## Curved voltage acceleration of a Schottky p-GaN gate

A positive gate voltage puts the metal/p-GaN junction of a Schottky gate in reverse bias. Let $V$ be the reverse bias across this junction alone and $V_b$ the band bending, in volts, at $V=0$. Both are positive when the metal side has the higher electrostatic potential. The task is to find $V_b$ and the field dependence of the life from lives measured at three biases.

### Model

The p-GaN holds a uniform space charge $-qN_a$ from the metal at $x=0$ to the depletion edge at $x=w$, and is neutral beyond it. The layer is thicker than $w$. Gauss's law with zero field at $x=w$ gives

$$E(x)=\frac{qN_a}{\varepsilon}(w-x),\qquad V+V_b=\int_0^w E\,dx=\frac{qN_aw^2}{2\varepsilon}.$$

The field is largest at the metal. Eliminating $w$ gives

$$E_m=\sqrt{\frac{2qN_a(V+V_b)}{\varepsilon}}.$$

The life is taken to follow $t=t_0\exp(-\gamma E_m)$, with $t_0$ and $\gamma$ positive and the same at all biases. With $y=\ln(t/1\,\mathrm{s})$, $A=\ln(t_0/1\,\mathrm{s})$ and $s=\sqrt{V+V_b}$,

$$y=A-Bs,\qquad B=\gamma\sqrt{\frac{2qN_a}{\varepsilon}},\qquad \frac{d^2y}{dV^2}=\frac{B}{4(V+V_b)^{3/2}}>0 .$$

The logarithm of the life is therefore a convex function of bias.

### Data

The following median lives were made for this exercise and rounded as data are. All refer to the same temperature, 300 K.

| $i$ | Junction bias $V_i$ (V) | Median life $t_i$ (s) |
|---|---|---|
| 1 | 1 | 3.52 × 10⁶ |
| 2 | 3 | 1710 |
| 3 | 5 | 5.1 |

Each $y_i$ has an independent standard error $\sigma=$ 0.05, and the biases are taken as free of error. The space-charge density is $N_a=$ 3 × 10¹⁹ cm⁻³ with a relative standard error of 0.1, independent of the errors in life. The field lies along the c axis, for which the static dielectric constant is 10.4 (compiled value, Ioffe Institute); it is held fixed.

**Problem.** Find $V_b$, $B$, $A$ and $\gamma$ with their standard errors. Then predict the life at 0.5 V and compare it with the tangent to $y(V)$ drawn at 5 V.

### Inversion

Solved for the bias, the life law is a quadratic in $y$:

$$V=\frac{(A-y)^2}{B^2}-V_b .$$

Three points fix a quadratic. Define the slopes

$$m_{12}=\frac{V_2-V_1}{y_2-y_1},\qquad m_{23}=\frac{V_3-V_2}{y_3-y_2}.$$

Inserting the quadratic gives $m_{12}=(y_1+y_2-2A)/B^2$ and $m_{23}=(y_2+y_3-2A)/B^2$. Their difference is $(y_3-y_1)/B^2$, so that

$$\frac1{B^2}=\frac{m_{23}-m_{12}}{y_3-y_1},\qquad A=\frac{y_1+y_2}{2}-\frac{B^2m_{12}}{2},\qquad V_b=\frac{(A-y_1)^2}{B^2}-V_1 .$$

The root $B>0$ is taken, and $A$ must exceed every $y_i$ because $s$ is positive. The data meet these conditions and give

- $V_b=$ 0.912 V
- $B=$ 12.8 V$^{-1/2}$
- $A=$ 32.8

With the stated $N_a$ and dielectric constant,

$$\gamma=B\sqrt{\frac{\varepsilon}{2qN_a}},$$

which is 39.7 nm/V. At 5 V the model then has a depletion width of 15.1 nm and a field at the metal of 0.786 V/nm.

### How errors in the data carry through

Small errors $\delta y_i$ shift the three parameters. Since $\delta s_i=\delta V_b/(2s_i)$ at fixed $V_i$, the first-order change of $y_i=A-Bs_i$ is

$$\delta y_i=\delta A-s_i\,\delta B-\frac{B}{2s_i}\,\delta V_b .$$

Multiplied by $s_i$, the right side becomes a quadratic in $s_i$:

$$s_i\,\delta y_i=Q(s_i),\qquad Q(s)=-\delta B\,s^2+\delta A\,s-\tfrac12B\,\delta V_b .$$

Lagrange interpolation through the three points gives, with $P_i=\prod_{j\ne i}(s_i-s_j)$,

$$Q(s)=\sum_i\frac{s_i\,\delta y_i}{P_i}\prod_{j\ne i}(s-s_j).$$

Comparing the powers of $s$ yields

$$\delta B=-\sum_i\frac{s_i}{P_i}\,\delta y_i,\qquad \delta V_b=-\frac{2s_1s_2s_3}{B}\sum_i\frac{\delta y_i}{P_i},\qquad \delta A=-\sum_i\frac{s_i(S-s_i)}{P_i}\,\delta y_i,$$

where $S=s_1+s_2+s_3$. For independent errors, each standard error is $\sigma$ times the root of the sum of squared coefficients:

| Parameter | Value | Standard error |
|---|---|---|
| $V_b$ (V) | 0.912 | 0.24 |
| $B$ (V$^{-1/2}$) | 12.8 | 0.46 |
| $A$ | 32.8 | 1.7 |

The sums $\sum_i 1/P_i$ and $\sum_i s_i/P_i$ vanish, because they are second divided differences of a constant and of a linear function. A common factor in all three lives therefore leaves $V_b$ and $B$ unchanged and shifts $A$ alone. The first sum also shows why the middle life has the largest influence on $V_b$: $P_1$ and $P_3$ are positive, so $1/|P_2|=1/P_1+1/P_3$.

The density enters $\gamma$ as $N_a^{-1/2}$, hence

$$\left(\frac{\sigma_\gamma}{\gamma}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+\frac14\left(\frac{\sigma_{N}}{N_a}\right)^2 .$$

The standard error of $\gamma$ is 2.4 nm/V. Neither $V_b$ nor a life predicted at another bias contains $N_a$ separately, since the lives determine $B$ directly.

### Prediction and tangent

At a bias $V$ with $s=\sqrt{V+V_b}$, the error of the predicted logarithm is $\delta y=Q(s)/s$. This includes the correlations between the three fitted parameters. At 0.5 V the curve gives $t=$ 4.26 × 10⁷ s, with a standard error of 0.12 in $\ln t$.

The tangent at $V_3$ has slope $-B/(2s_3)$. Since $V-V_3=s^2-s_3^2$, the curve lies above it by

$$\Delta=-Bs+Bs_3+\frac{B}{2s_3}(s^2-s_3^2)=\frac{B(s_3-s)^2}{2s_3}.$$

This is positive for every $V\ne V_3$, so the tangent underestimates the life at any lower bias. At 0.5 V, $\Delta=$ 4.07. The tangent predicts 7.24 × 10⁵ s, too short by a factor of 58.8.

The comparison of the life law with its tangent at $V_3$ is plotted against the junction bias, with $V_b$, $B$ and $A$ held at the values found from the data. The curve passes through the three median lives, while the tangent touches it at 5 V and lies below it at every other bias. Toward low bias the two separate, and at the marked bias of 0.5 V their vertical distance is the gap $\Delta$ in $\ln t$.

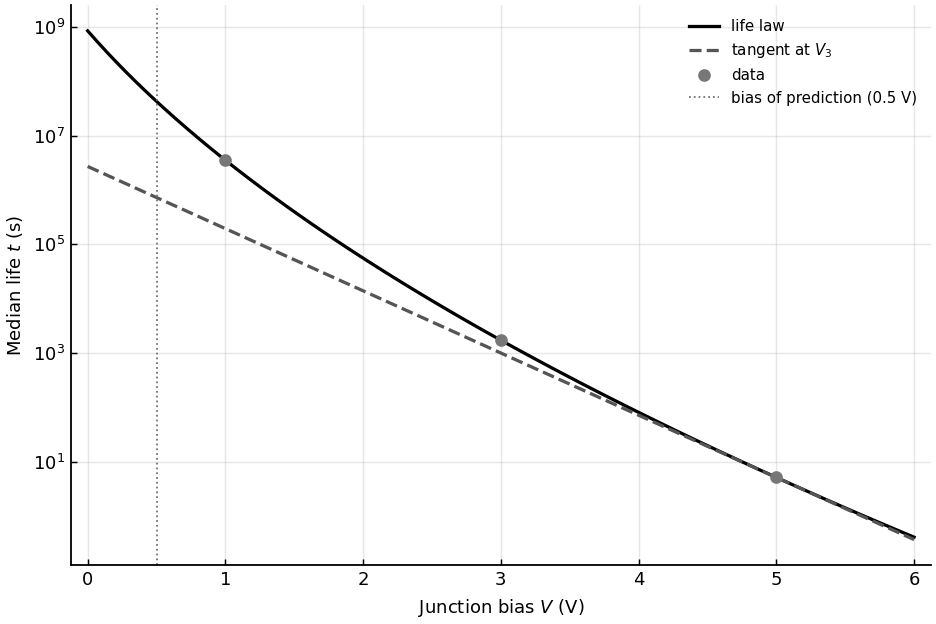

To find the error of $\Delta$, differentiate it with respect to $B$ and $V_b$, using $\delta s=\delta V_b/(2s)$ and $\delta s_3=\delta V_b/(2s_3)$:

$$\frac{\delta\Delta}{\Delta}=\frac{\delta B}{B}-\frac{s+2s_3}{2s\,s_3^2}\,\delta V_b .$$

The errors $\delta B$ and $\delta V_b$ come from the same lives, so their coefficients for each $\delta y_i$ are combined before squaring. The result is a standard error of 0.27 in $\Delta$. The gap exceeds ten of its standard errors: within this model, the data resolve the difference between curve and tangent.